Plated solder thickness for a reflowed cap

A solder cylinder of radius a and thickness H, plated through a mask onto a round pad of the same radius, melts and takes the shape of a spherical cap of height h. If no volume is lost and the cap's edge stays on the pad's rim, then

H = h/2 + h³/(6a²).

A hemisphere, for which h = a, needs H = 2a/3. This page derives the relation, inverts it, finds its tolerances and applies it to a tin-bismuth deposit on a nickel pad.

1. Symbols and conventions

The pad's top face is the plane z = 0, and z points upward into the solder. The symmetry axis passes through the pad's centre, and r is the distance from that axis.

a = radius of the pad, of the mask opening and of the cap's base
H = thickness of the plated solder, measured from the pad's top face
h = height of the cap's apex above the same face
R = radius of the sphere of which the cap is a part
θ = contact angle at the rim, measured through the solder between the pad plane and the cap's surface
γ = surface tension of the molten solder
Δp = pressure inside the molten solder minus pressure outside

Heights and thicknesses refer to solder alone. The thickness of the pad metal is not part of H or h.

2. Premises

P1. The plated deposit is a right circular cylinder: its wall is vertical, its top is flat and its radius is a.

P2. The volume of solder in the cap equals the volume of the deposit. Pores, a change of density, dissolution and reaction with the pad are thus left out of the model.

P3. The edge of the molten solder coincides with the rim of the pad, so the cap's base is a disc of radius a.

P4. The molten solder comes to rest in an axisymmetric shape with a smooth apex. Its surface tension γ is uniform, and its weight is left out, so Δp is the same at all points of the surface.

P5. The cap keeps its molten shape when it freezes.

P3 can be put as a condition on the contact angle. Take a pad that is flush with its surround. The edge does not retreat across the pad if θ is larger than the receding angle on the pad, and it does not advance outward if θ is smaller than the advancing angle on the surround. These two statements follow from the definitions of the receding and advancing angles. Section 6 gives the θ that belongs to a chosen height.

3. Why the cap is spherical

Follow the surface from the apex to the rim along a meridian, which is the curve cut out by a plane through the axis. Let s be the arc length from the apex, and let φ be the angle by which the tangent points below the horizontal. Then

dr/ds = cos φ and dz/ds = −sin φ,

with r = 0, z = h and φ = 0 at s = 0.

The surface has two principal curvatures. One is dφ/ds, the curvature of the meridian. The other is (sin φ)/r, the curvature in the perpendicular direction. The Young–Laplace law for a liquid at rest states that the pressure difference equals the surface tension times the sum of the two:

Δp = γ [dφ/ds + (sin φ)/r].   (1)

Differentiate the product r sin φ along the meridian:

d(r sin φ)/ds = cos φ sin φ + r cos φ dφ/ds
= r cos φ [(sin φ)/r + dφ/ds]
= (Δp/γ) r cos φ.

The last line uses (1). Because cos φ = dr/ds, the right-hand side is the derivative of Δp r²/(2γ), Δp being uniform by P4. Both r sin φ and r² vanish at the apex, so integration leaves no constant:

r sin φ = Δp r²/(2γ).

Divide by r² for r > 0:

(sin φ)/r = Δp/(2γ).   (2)

The solder stands above the pad plane and its edge lies in that plane. The surface therefore descends from the apex, so φ is positive next to it and Δp is positive. Define the length

R = 2γ/Δp.

By (2) the second curvature is 1/R. By (1) the sum of the two curvatures is 2/R. The meridian's curvature is the difference:

dφ/ds = 2/R − 1/R = 1/R.

A plane curve of constant curvature 1/R is an arc of a circle of radius R. Explicitly, φ = s/R, and integration of dr/ds and dz/ds gives

r = R sin(s/R),
z = h − R [1 − cos(s/R)].

The centre of this circle lies on the axis at the height z = h − R. Rotation about the axis turns the arc into part of a sphere, which proves that the cap is spherical under P4.

The surface tension sets the pressure Δp = 2γ/R. The radius R itself is fixed by the geometry of the next section, so γ does not enter the relation between H and h.

4. The sphere's radius from the cap's height

The rim is a point of the sphere with r = a and z = 0. Its vertical distance from the centre is |R − h|. Pythagoras' theorem gives

R² = a² + (R − h)².

Expand the square and cancel R²:

0 = a² − 2Rh + h².

Hence

R = (a² + h²)/(2h).   (3)

The step holds whether the centre lies below the pad plane (h < R) or above it (h > R), because R − h enters as a square.

Equation (3) also shows that R is never smaller than a. The difference is

R − a = (a² + h² − 2ah)/(2h) = (a − h)²/(2h),

which is zero for h = a and positive for any other height. With h = a the centre lies in the pad plane, and the cap is a hemisphere.

5. Volume of the cap, and the thickness

Cut the cap into horizontal discs. Let u = h − z be the depth below the apex, so that u runs from 0 at the apex to h at the pad. A disc at depth u lies at the vertical distance R − u from the sphere's centre, counted with its sign. Its radius therefore satisfies

r² = R² − (R − u)² = 2Ru − u².   (4)

To each u there belongs one disc. The method thus also covers caps higher than a hemisphere, which bulge out beyond the pad's rim above the pad plane.

The volume is the integral of the disc areas:

V = π ∫₀ʰ (2Ru − u²) du = π (Rh² − h³/3).

By (3), Rh² = h(a² + h²)/2 = a²h/2 + h³/2. Insert this:

V = π (a²h/2 + h³/2 − h³/3)
= π (a²h/2 + h³/6).   (5)

The plated cylinder has the volume πa²H by P1. Premise P2 sets the two volumes equal:

πa²H = π (a²h/2 + h³/6).

Division by πa² gives the result:

H = h/2 + h³/(6a²).   (6)

For a hemisphere, h = a, and (6) becomes

H = a/2 + a/6 = 2a/3.

This agrees with the volume of half a sphere: (2πa³/3)/(πa²) = 2a/3.

What the two terms mean

The terms of (6) are the volumes of two simple bodies, each spread evenly over the pad. To see this, write (3) as 2R = a²/h + h and insert it in (4):

r² = a²u/h + u(h − u).

The first part, r² = a²u/h, describes a paraboloid with the cap's apex and the cap's rim. Its volume is

π ∫₀ʰ (a²u/h) du = πa²h/2,

which is half that of a cylinder of the same base and height. Spread over the pad, it gives h/2.

The second part, u(h − u), is the squared radius of a disc at depth u in a full sphere of diameter h. That sphere's volume is πh³/6. Spread over the pad, it gives h³/(6a²).

A spherical cap thus has the volume of a paraboloid plus that of a sphere whose diameter is the cap's height. The rule H = h/2 leaves out the sphere and gives too thin a deposit for any h > 0. The missing part of the thickness, as a fraction of h/2, is h²/(3a²). For a hemisphere this fraction is 1/3.

Leaving out the sphere reduces (6) to the rule H = h/2; the figure compares the two, with H and h in units of the pad radius a. The curves nearly coincide for flat caps and separate as the cap becomes higher. At the hemisphere the full relation gives H = 2a/3, whereas the rule gives only a/2.

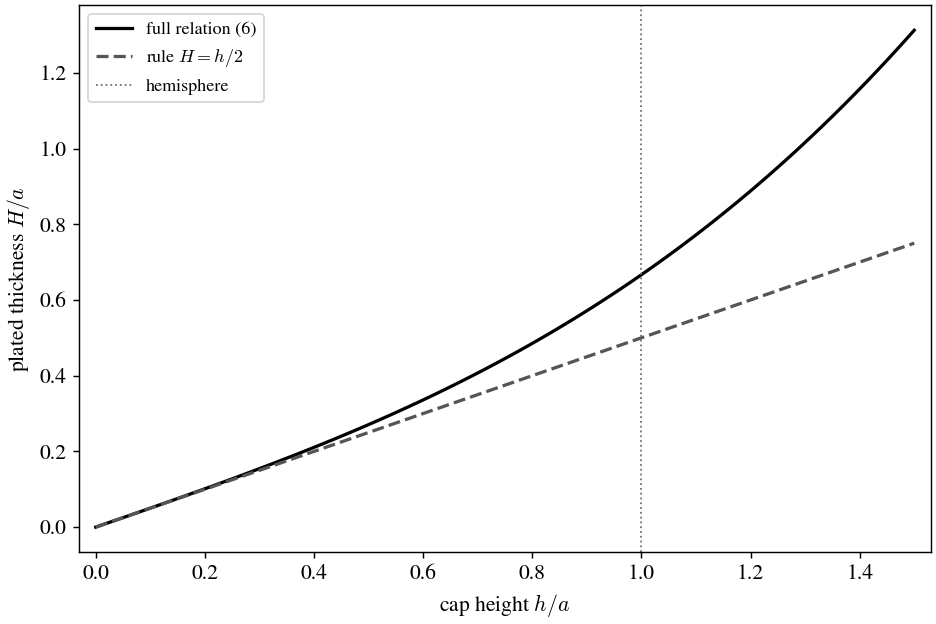

6. The contact angle

At the rim the surface's tangent points below the horizontal by the angle φ, and this is the contact angle: θ = φ at r = a. With φ = s/R, the expressions for r and z in Section 3 give

sin θ = a/R,
1 − cos θ = h/R.

Divide the second by the first, and use the identity (1 − cos θ)/sin θ = tan(θ/2):

h = a tan(θ/2).   (7)

The height and the angle are therefore two descriptions of the same cap. A hemisphere has tan(θ/2) = 1 and θ = π/2. A lower cap has a smaller angle, and a higher cap has a larger one.

Insert (7) in (6) to obtain the thickness for a chosen angle:

H = a [tan(θ/2)/2 + tan³(θ/2)/6].

Equation (6) also tells whether the solder's top rises or sinks during reflow. The cap is as high as the deposit if h = H, that is, if

1 = 1/2 + h²/(6a²), or h² = 3a².

This is h = √3 a, for which (7) gives θ = 2π/3. For h < √3 a, equation (6) gives H < h, and the top rises. For h > √3 a it gives H > h, and the top sinks.

7. Reflow lowers the surface area

The cylinder and the cap share the same base, so the free surfaces alone have to be compared. Just after melting, when the solder still has the deposit's shape, its free surface is the top plus the wall:

A₁ = πa² + 2πaH.

The free surface of the cap follows from rings of length 2πr and width ds. The integral runs from s = 0 to s = Rθ:

A₂ = ∫ 2πR sin(s/R) ds = 2πR²(1 − cos θ) = 2πRh.

By (3) this is A₂ = π(a² + h²). From (6), 2πaH = πah + πh³/(3a). The difference of the areas is

A₁ − A₂ = πah + πh³/(3a) − πh²
= (πh/a)(a² − ah + h²/3)
= (πh/a)[(a − h/2)² + h²/12].

The bracket is a sum of a square and a positive term, so A₁ > A₂ for each h > 0. With the base unchanged, the surface energy falls by γ(A₁ − A₂). The change from cylinder to cap thus releases surface energy for any deposit thickness covered by the premises.

8. Height from a given thickness

On the plating line H is set and h follows. Multiply (6) by 6a² and collect the terms:

h³ + 3a²h − 6a²H = 0.   (8)

The left-hand side increases with h, because its derivative 3h² + 3a² is positive. It is negative at h = 0 for H > 0, and it grows without bound. Equation (8) therefore has one positive root, and one deposit thickness belongs to one cap height.

To find the root, set h = 2a sinh x. Then

h³ + 3a²h = 8a³ sinh³x + 6a³ sinh x = 2a³(4 sinh³x + 3 sinh x).

The bracket equals sinh 3x by the triple-argument identity. Equation (8) becomes 2a³ sinh 3x = 6a²H, or sinh 3x = 3H/a. Hence

h = 2a sinh[(1/3) arsinh(3H/a)].   (9)

For the hemisphere's thickness, H = 2a/3, equation (8) reads h³ + 3a²h = 4a³. The height h = a satisfies it, as it should.

9. Tolerances

Error in thickness

Differentiate (6) with respect to h at fixed a:

∂H/∂h = 1/2 + h²/(2a²) = (a² + h²)/(2a²).

The inverse is the change of height per change of thickness:

∂h/∂H = 2a²/(a² + h²).   (10)

It tends to 2 for a very flat cap, equals 1 for a hemisphere and falls further for higher caps. Near the hemisphere, to first order, a micrometre of missing deposit thus costs a micrometre of cap height.

Error in radius

Let the pad and the mask opening change together, so that P1 and P3 still hold, and keep H fixed. Differentiate (8) with respect to a:

3h² ∂h/∂a + 3a² ∂h/∂a + 6ah − 12aH = 0.

Solve for the derivative:

∂h/∂a = 2a(2H − h)/(a² + h²).

From (6), 2H − h = h³/(3a²). Hence

∂h/∂a = 2h³/[3a(a² + h²)].   (11)

The sign is positive: at equal thickness a wider pad carries a higher cap. For a hemisphere the derivative is 1/3.

Relative errors

Multiply (10) by H/h and (11) by a/h. The relative change of height per relative change of each dimension is then

for the thickness: (3a² + h²)/[3(a² + h²)],
for the radius: 2h²/[3(a² + h²)].

Their sum is 1. This has to be so, because (6) contains no fixed length: if a and H both grow by a small fraction, h grows by the same fraction. For a hemisphere the two shares are 2/3 and 1/3.

10. Deposits that are not flat, and narrower openings

P1 asks for a flat top, but the derivation used the deposit's volume alone. Let the local thickness be t(r), with the deposit still covering the pad out to r = a. Its volume is

∫₀ᵃ 2πr t(r) dr.

Set this equal to πa²H. The thickness H in (6) is then the area mean

H = (2/a²) ∫₀ᵃ r t(r) dr.   (12)

Take a domed or dished deposit whose thickness changes with the square of the radius, from t₀ at the centre to t₁ at the edge:

t(r) = t₀ + (t₁ − t₀) r²/a².

The area mean of r²/a² is 1/2, so (12) gives H = (t₀ + t₁)/2.

If the thickness instead changes in proportion to r, the area mean of r/a is 2/3, and (12) gives H = (t₀ + 2t₁)/3. The edge then counts twice as much as the centre, because a ring's area grows with its radius.

Both cases show what a single reading at the centre does. For t₁ > t₀ it lies below the mean, and a cap height computed from it is too low. For t₁ < t₀ it is too high.

The same volume balance covers a mask opening of radius b smaller than a. Suppose that the melt spreads from the opening's edge to the pad's rim and is then pinned there. The deposit's volume is πb² times its thickness, and the cap's volume is still (5). The required thickness is therefore

(a²/b²) [h/2 + h³/(6a²)].

It is larger than H by the ratio of the pad's area to the opening's area.

11. Procedure

1. Choose the cap height h, or choose θ and take h from (7).
2. Check that θ satisfies the condition for a pinned edge in Section 2.
3. Compute H from (6).
4. Compare H with the area mean (12) of the deposit, not with a reading at one point.
5. Convert the thickness tolerance into a height tolerance with (10), or use (9) for a change of any size.

12. Numerical illustration: tin-bismuth on a nickel pad

A tin-bismuth deposit is plated on a nickel pad of radius a = 40 µm through a mask opening of the same radius. The cap is to be h = 30 µm high after reflow. Premises P1 to P5 are assumed to hold, so no material property of the solder or the pad enters the calculation.

The two terms of (6) are

h/2 = 15 µm,
h³/(6a²) = 2.81 µm.

The required plated thickness is their sum:

H = 17.8 µm.

The solder volume is πa²H = 8.95 × 10⁴ µm³. The sphere's radius is R = 41.7 µm by (3), and the contact angle is θ = 73.7° by (7). The cap is lower than a hemisphere, which would need 2a/3 = 26.7 µm of solder on this pad.

Now let the deposit be too thin by 1 µm. By (10) the height changes by 1.28 µm per micrometre of thickness at the target. The full formula (9) gives a cap of 28.7 µm, which is 1.30 µm below the target. This loss is larger than the linear estimate because ∂h/∂H grows as the cap becomes flatter.